# Collection from a base of finite thickness with a recombining rear surface

## The premises

**Student:** My photodiode is silicon, thinned to 50 µm, with a bare rear surface, and it is lit from the front at 950 nm. An electron created behind the depletion layer can reach the junction, recombine on the way, or recombine at the rear. You say that a model with two nodes gives the collected fraction without error. The electron density is a continuous function of depth, so I don't see how two numbers can replace it.

**Lecturer:** Then we solve the problem twice, once with two nodes and once for the whole profile, and compare. First the premises. The diode has total thickness $d$, and its n-type front layer is taken to have zero thickness. A depletion layer reaches from the front to depth $W$ and collects every pair created in it. Behind it lies a neutral, uniformly doped p-type base of thickness $H=d-W$. The light is steady and uniform across the surface, so one coordinate suffices. Call it $x$, measured from the depletion edge toward the rear.

A photon flux $\Phi$ enters the silicon, and we count efficiencies per entering photon. The absorption coefficient is $a$, each absorbed photon makes one pair, and for now the light that reaches the rear leaves the diode. The base is free of field and in low injection, with a constant electron diffusion coefficient $D$ and lifetime $\tau$. The density $n$ of photogenerated electrons then obeys

$$D\frac{d^2n}{dx^2}-\frac{n}{\tau}+a\Phi\,e^{-aW}e^{-ax}=0 .$$

**Student:** Nothing in that equation knows that the rear surface is bare.

**Lecturer:** That enters through a boundary condition. The electron flux into the rear surface is taken to be proportional to the density there, $-D\,dn/dx=Sn$ at $x=H$, which defines the surface recombination velocity $S\ge0$. The depletion edge is a perfect sink, $n(0)=0$. The base efficiency $\eta_b$ is the electron flux into that sink, $D\,dn/dx$ at $x=0$, divided by $\Phi$.

Measure lengths in units of the diffusion length $L=\sqrt{D\tau}$ and define

$$u=\frac{x}{L},\qquad b=aL,\qquad h=\frac{H}{L},\qquad s=\frac{SL}{D},\qquad \nu=\frac{Dn}{L\Phi e^{-aW}} .$$

With a prime for $d/du$, the problem becomes

$$\nu-\nu''=g(u),\qquad g(u)=b\,e^{-bu},\qquad \nu(0)=0,\qquad \nu'(h)=-s\,\nu(h), \tag{1}$$

and $\eta_b=e^{-aW}\nu'(0)$. I also write $E=e^{-bh}=e^{-aH}$ for the optical transmission of the base. The total generation in the base is $\int_0^h g\,du=1-E$.

## The two nodes

**Student:** If you put one node at each face, you have a finite-difference grid with a single step. That has a truncation error.

**Lecturer:** I will not replace derivatives by differences. Put node 0 at the depletion edge and node 1 at the rear. Their densities are $\nu_0=\nu(0)$ and $\nu_1=\nu(h)$. The fluxes leaving the base through them are $j_0=\nu'(0)$ and $j_1=-\nu'(h)$, both counted positive outward. Now multiply the differential equation by a smooth weight $w(u)$ and integrate twice by parts:

$$\int_0^h w\,g\,du=\Big[w'\nu-w\,\nu'\Big]_0^h+\int_0^h (w-w'')\,\nu\,du . \tag{2}$$

**Student:** The last integral contains the whole unknown profile. That is my objection.

**Lecturer:** It vanishes if the weight satisfies $w''=w$. The solutions of that equation form a two-dimensional space, and I choose the basis in which each function equals 1 at its own node and 0 at the other:

$$w_0(u)=\frac{\sinh(h-u)}{\sinh h},\qquad w_1(u)=\frac{\sinh u}{\sinh h}. \tag{3}$$

Define the source of each node as $q_i=\int_0^h w_i\,g\,du$. The slopes at the ends are $w_1'(h)=-w_0'(0)=\coth h$ and $w_1'(0)=-w_0'(h)=1/\sinh h$. Equation (2), used once for each weight, gives

$$\begin{pmatrix}q_0\\ q_1\end{pmatrix}=\begin{pmatrix}j_0\\ j_1\end{pmatrix}+\frac{1}{\sinh h}\begin{pmatrix}\cosh h&-1\\ -1&\cosh h\end{pmatrix}\begin{pmatrix}\nu_0\\ \nu_1\end{pmatrix}. \tag{4}$$

No term has been dropped. Every solution of the differential equation satisfies (4), whatever the thickness and whatever the generation profile.

**Student:** But your weights don't add up to one. Their sum is

$$w_0+w_1=\frac{\cosh(u-h/2)}{\cosh(h/2)},$$

which is less than 1 inside the base. So $q_0+q_1$ is less than $1-E$, and you have lost electrons.

**Lecturer:** Those electrons have recombined. Make both faces perfect sinks for a moment, $\nu_0=\nu_1=0$. Then (4) gives $j_0=q_0$ and $j_1=q_1$ for any $g$. So $w_0(u)$ is the probability that an electron created at $u$ reaches the junction before it touches the rear or recombines, and $w_1(u)$ is the corresponding probability of reaching the rear first. The deficit $1-w_0-w_1$ is the probability of recombining before touching either face.

To see what happens after the rear is touched, split the diagonal element using $\coth h=\kappa+r$, with $\kappa=1/\sinh h$ and $r=\tanh(h/2)$. Equation (4) becomes a pair of particle balances:

$$q_0=j_0+r\nu_0+\kappa(\nu_0-\nu_1),\qquad q_1=j_1+r\nu_1+\kappa(\nu_1-\nu_0). \tag{5}$$

This is the two-node model. Each node has a source, an outward flux and a loss $r\nu_i$ to bulk recombination, and the nodes exchange electrons with the coefficient $\kappa$.

Now impose the real boundary conditions of (1), $\nu_0=0$ and $j_1=s\nu_1$. One unknown remains. The rear node is fed by $q_1$ and has three exits, with coefficients $\kappa$ to the junction, $r$ to bulk recombination and $s$ to surface recombination. Hence $\nu_1=q_1/(\kappa+r+s)$, and the collected flux is

$$j_0=q_0+p\,q_1,\qquad p=\frac{\kappa}{\kappa+r+s}=\frac{1}{\Delta},\qquad \Delta=\cosh h+s\sinh h . \tag{6}$$

**Student:** An electron can touch the rear, wander off, and come back many times. Your $p$ looks like a single attempt.

**Lecturer:** Equation (6) follows from the steady diffusion equation, so it contains all the returns. Write it as $j_0=\int_0^h\varphi\,g\,du$ with

$$\varphi(u)=w_0+p\,w_1=\frac{\cosh(h-u)+s\sinh(h-u)}{\Delta}. \tag{7}$$

Since this holds for any $g$, the function $\varphi(u)$ is the probability that an electron created at $u$ is eventually collected. At the rear, $\varphi(h)=p$. So an electron is collected either without touching the rear, with probability $w_0$, or after touching it, with probability $w_1p$.

**Student:** Then the single function $\varphi$ does the job, and your model is not the smallest.

**Lecturer:** That function changes with the surface. For two different values of $s$, the functions $\varphi$ agree at $u=0$ and differ at $u=h$, so they are linearly independent. A basis that serves for every rear surface therefore needs at least two functions, and (7) shows that two suffice. With those two, the light enters through $q_0$ and $q_1$, and the surface enters through $p$.

## Closed form and comparison with the full profile

**Student:** You still owe me the two integrals.

**Lecturer:** Take $b\ne1$ and set $K=b/(b^2-1)$. For any weight with $w''=w$, differentiation confirms that $-Ke^{-bu}(bw+w')$ is an antiderivative of $be^{-bu}w$. Insert the end values and slopes of the two weights:

$$q_0=K\left[b-\frac{\cosh h-E}{\sinh h}\right],\qquad q_1=K\,\frac{1-E(\cosh h+b\sinh h)}{\sinh h}. \tag{8}$$

Together with (6) and $\eta_b=e^{-aW}j_0$, this solves the model.

**Student:** I'll check it by solving (1) directly. A particular solution is $-Ke^{-bu}$. To get $\nu(0)=0$ I add $K\cosh u$, and I may still add any multiple of $\sinh u$:

$$\nu(u)=K\left[\cosh u-B\sinh u-e^{-bu}\right]. \tag{9}$$

The rear condition $\nu'(h)+s\nu(h)=0$ reads

$$\sinh h-B\cosh h+bE+s(\cosh h-B\sinh h-E)=0 .$$

Because $\Delta>0$, it fixes $B$ uniquely: $B=M/\Delta$, with $M=s(\cosh h-E)+\sinh h+bE$. The slope at the depletion edge is $K(b-B)$, so the general result is

$$\eta_b=e^{-aW}\frac{b}{b^2-1}\left\{b-\frac{s\left(\cosh h-e^{-aH}\right)+\sinh h+b\,e^{-aH}}{s\sinh h+\cosh h}\right\}. \tag{10}$$

That does not look like yours. I have $s$ in the numerator and in the denominator, and you have it in one place.

**Lecturer:** Put my two terms over a common denominator:

$$q_0+\frac{q_1}{\Delta}=K\left\{b-\frac{(\cosh h-E)\Delta-1+E(\cosh h+b\sinh h)}{\Delta\sinh h}\right\}.$$

In the numerator the two terms $E\cosh h$ cancel, and $\cosh^2h-1=\sinh^2h$. What remains is

$$\sinh h\,\big[s(\cosh h-E)+\sinh h+bE\big]=M\sinh h .$$

So $q_0+q_1/\Delta=K(b-M/\Delta)$, and the two-node model reproduces (10) exactly. The same identity turns your profile at $u=h$ into $\nu(h)=q_1\sinh h/\Delta$, which is my $\nu_1$. The two calculations agree on the rear density, and hence on the surface loss $s\nu_1$ as well.

## Limits and a bound

**Student:** Then we share a defect. The factor $K$ diverges when the absorption length equals the diffusion length, and it is negative for $b<1$.

**Lecturer:** The expression in braces vanishes and changes sign at the same point. Since $0<p\le1$ and $w_0+w_1\le1$, we have $0<\varphi\le1$, so $0<j_0\le1-E$ for every $b>0$. At $b=1$, integrate the weights against $e^{-u}$ directly:

$$q_0=\frac12\left(1-\frac{h\,e^{-h}}{\sinh h}\right),\qquad q_1=\frac12\left(\frac{h}{\sinh h}-e^{-h}\right).$$

Both are finite, and (6) applies unchanged.

**Student:** A very thick base should forget its rear surface. Does it?

**Lecturer:** As $h\to\infty$, equation (7) gives $\varphi\to e^{-u}$ for any $s$, and so $\eta_b\to e^{-aW}b/(b+1)$. A finite base has that same collection probability if $s=1$, because then $\Delta=e^{h}$ and $\varphi=e^{-u}$. In that case

$$j_0=\frac{b}{b+1}\left[1-e^{-(b+1)h}\right],$$

which is the thick-base result less the contribution of the material removed. Since $p$ falls as $s$ rises, a surface with $s<1$ makes collection from each interior point more likely than in a thick base, and a surface with $s>1$ makes it less likely.

**Student:** Now take the other extreme, a thin base with a perfect sink at the rear. If $L$ exceeds $H$, electrons can reach that sink from everywhere. I expect it to destroy nearly all of the base signal.

**Lecturer:** They can reach the junction too. For $s\to\infty$ we have $p\to0$ and $j_0\to q_0$, while for $s=0$ we have $j_0=q_0+q_1/\cosh h$. To compare $q_0$ with $q_1$, use the mirror symmetry $w_1(u)=w_0(h-u)$ and fold the integral about the middle of the base:

$$q_0-q_1=\int_0^{h/2}\big[g(u)-g(h-u)\big]\big[w_0(u)-w_1(u)\big]\,du .$$

Both brackets are positive in the front half, the first because the generation decreases with depth. Thus $q_0>q_1$, and

$$\frac{\eta_b(s\to\infty)}{\eta_b(s=0)}=\frac{q_0}{q_0+q_1/\cosh h}>\frac12 .$$

Under our premises, with the light entering from the front, no value of $S$ removes as much as half of the base signal.

**Student:** And which value of $S$ removes half of what can be removed?

**Lecturer:** Write $p=(1/\cosh h)/(1+s\tanh h)$. It falls to half of its value at $s=0$ when $s=\coth h=\kappa+r$, that is, when the surface exit of the rear node equals the other two exits together. In physical units,

$$S_{1/2}=\frac{D}{L}\coth h .$$

This tends to $D/H$ for a thin base and to $D/L$ for a thick one.

## Numbers

**Student:** Put in my diode.

**Lecturer:** Take it at 300 K. The photon energy at 950 nm is 1.31 eV, above the silicon band gap of 1.12 eV (compiled value, Wing 2021), so a photon has enough energy to create a pair. For the depletion layer I use the depletion approximation for a one-sided abrupt junction,

$$W=\sqrt{\frac{2\varepsilon_r\varepsilon_0V}{q_eN}},$$

where $q_e$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity. The static dielectric constant is $\varepsilon_r$ = 11.7 (compiled value, Ioffe Institute). I assume an acceptor density $N$ = 10¹⁵ cm⁻³ and a total potential drop $V$ = 3 V, built-in voltage included. Then $W$ = 1.97 µm and $H$ = 48.0 µm.

Four more parameters are assumed: $a$ = 150 cm⁻¹ at this wavelength, $D$ = 30 cm²/s, $\tau$ = 3 µs, and $S$ = 10⁵ cm/s to represent the bare surface. The efficiencies that follow belong to this model diode.

The diffusion length is $L$ = 94.9 µm, which gives $b$ = 1.42, $h$ = 0.506 and $s$ = 31.6. A fraction $e^{-aW}$ = 0.9709 of the light reaches the base, and the base transmits $E$ = 0.4865 of that.

**Student:** Then (8) gives the sources $q_0$ = 0.2819 and $q_1$ = 0.2210. The exits of the rear node are $\kappa$ = 1.89, $r$ = 0.248 and $s$ = 31.6, so $p$ = 0.0561. The collected flux is $j_0$ = 0.2943, and $\eta_b$ = 0.2857. One point is a weak comparison, though. Vary the surface.

**Lecturer:** Here are both calculations for several assumed velocities, with everything else fixed.

| $S$ (cm/s) | $p$ | $\eta_b$ from two nodes | $\eta_b$ from (10) |
|---|---|---|---|
| 0 | 0.8842 | 0.4634 | 0.4634 |
| 10³ | 0.7704 | 0.4390 | 0.4390 |
| 10⁴ | 0.3570 | 0.3503 | 0.3503 |
| 10⁵ | 0.0561 | 0.2857 | 0.2857 |
| $\infty$ | 0 | 0.2737 | 0.2737 |

The midpoint between the first and last rows lies at $S_{1/2}$ = 6770 cm/s, and our bare surface is more than ten times above it. The last row is 0.591 times the first, in accord with the bound of one half. The thick-base formula would give 0.570, which is 2.00 times the result for the thinned base with its bare surface.

Over what range of $S$ does the quality of the rear surface matter? The plot shows $\eta_b$ against $S$ from the two nodes and from (10), with $b$ = 1.42, $h$ = 0.506 and $W$ held fixed, and the two curves coincide as they fall from 0.463 to 0.274. Most of the fall lies within a factor of ten on either side of $S_{1/2}$, so the bare surface, at 10⁵ cm/s, already acts almost as a perfect sink.

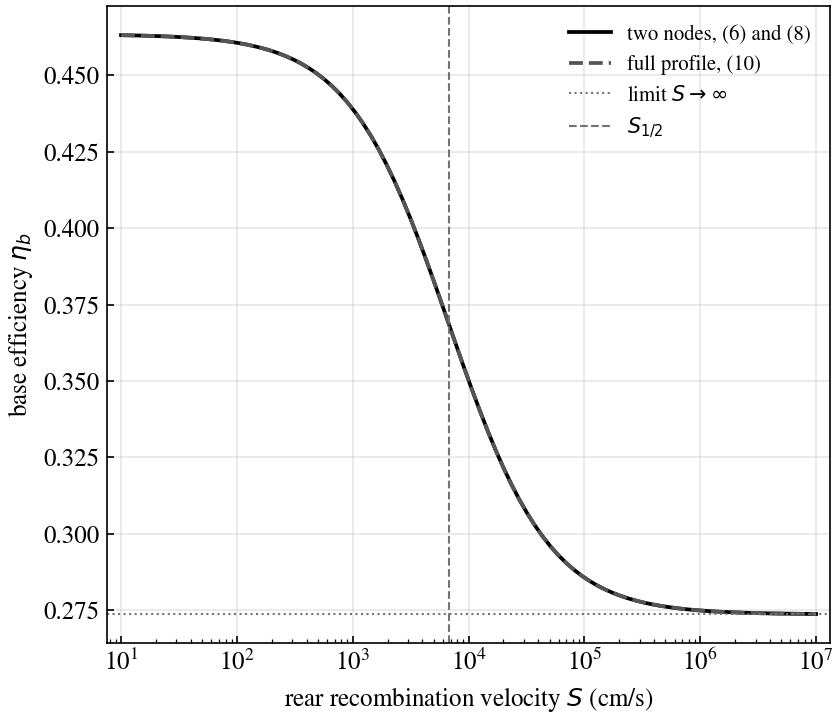

**Student:** I'd like to see where the missing photons go. Perhaps the lifetime is the real trouble.

**Lecturer:** The surface takes $s\nu_1$. Bulk recombination takes the electrons that touch neither face, $1-E-q_0-q_1$, and in addition $r\nu_1$ from the rear node. Their sum equals $\int_0^h\nu\,du$, as you can see by integrating (1) across the base. Multiplying the base terms by $e^{-aW}$ gives the balance per entering photon.

| Fate | Expression | Fraction |
|---|---|---|
| Collected from the depletion layer | $1-e^{-aW}$ | 0.0291 |
| Collected from the base | $e^{-aW}(q_0+pq_1)$ | 0.2857 |
| Recombined at the rear | $e^{-aW}s\nu_1$ | 0.2010 |
| Recombined in the bulk | $e^{-aW}(1-E-q_0-q_1+r\nu_1)$ | 0.0119 |
| Transmitted | $e^{-ad}$ | 0.4724 |

The five expressions add up to 1. The diode collects 0.315 electrons per entering photon, and the rear surface takes 16.9 times as many electrons as the bulk.

To test the lifetime directly, let $\tau\to\infty$ at fixed $a$, $H$, $D$ and $S$. The weights become the straight lines $1-x/H$ and $x/H$, and (6) becomes

$$j_0=\left[1-\frac{1-E}{aH}\right]+\frac{1}{1+SH/D}\left[\frac{1-E}{aH}-E\right]. \tag{11}$$

With $SH/D$ = 16.0, this gives $\eta_b$ = 0.2918. Removing all bulk recombination gains 0.0062, whereas removing the surface recombination at the original lifetime gains 0.1777. In this model the surface is the larger electrical loss by either measure.

## Light returned by the rear surface

**Student:** The largest entry in your balance is the transmitted light, and you let all of it leave. If the rear face reflects, the generation is no longer one exponential and (10) does not apply.

**Lecturer:** Equation (6) does, because it was derived for any $g$. Let the rear return a fraction $\rho$ of the light straight back, and let the returned beam leave through the front without a further reflection. The generation becomes $g(u)+\rho E\,g(h-u)$. By the mirror symmetry of the weights, the returned beam feeds the two nodes with $q_0$ and $q_1$ interchanged, so no new integral is needed:

$$\eta_b=e^{-aW}\big[q_0+p\,q_1+\rho E\,(q_1+p\,q_0)\big]. \tag{12}$$

An assumed $\rho$ = 0.3 raises the base efficiency from 0.286 to 0.319.

**Student:** Then a photon absorbed on the way back is worth less than one absorbed on the way in, since $(q_0+pq_1)-(q_1+pq_0)=(1-p)(q_0-q_1)$ is positive.

**Lecturer:** Yes. Divide each of the two combinations by $1-E$ to get the collected share of the pairs that each beam creates in the base. It is 0.573 for the incoming beam and 0.461 for the returned one.

The two-node result $j_0=q_0+pq_1$ thus holds for any steady generation profile in a uniform, field-free, one-dimensional base in low injection, with a perfect sink at the depletion edge and a recombination velocity $S$ at the rear. With a single exponential pass of the light, its sources are (8) and it is identical to the general formula (10).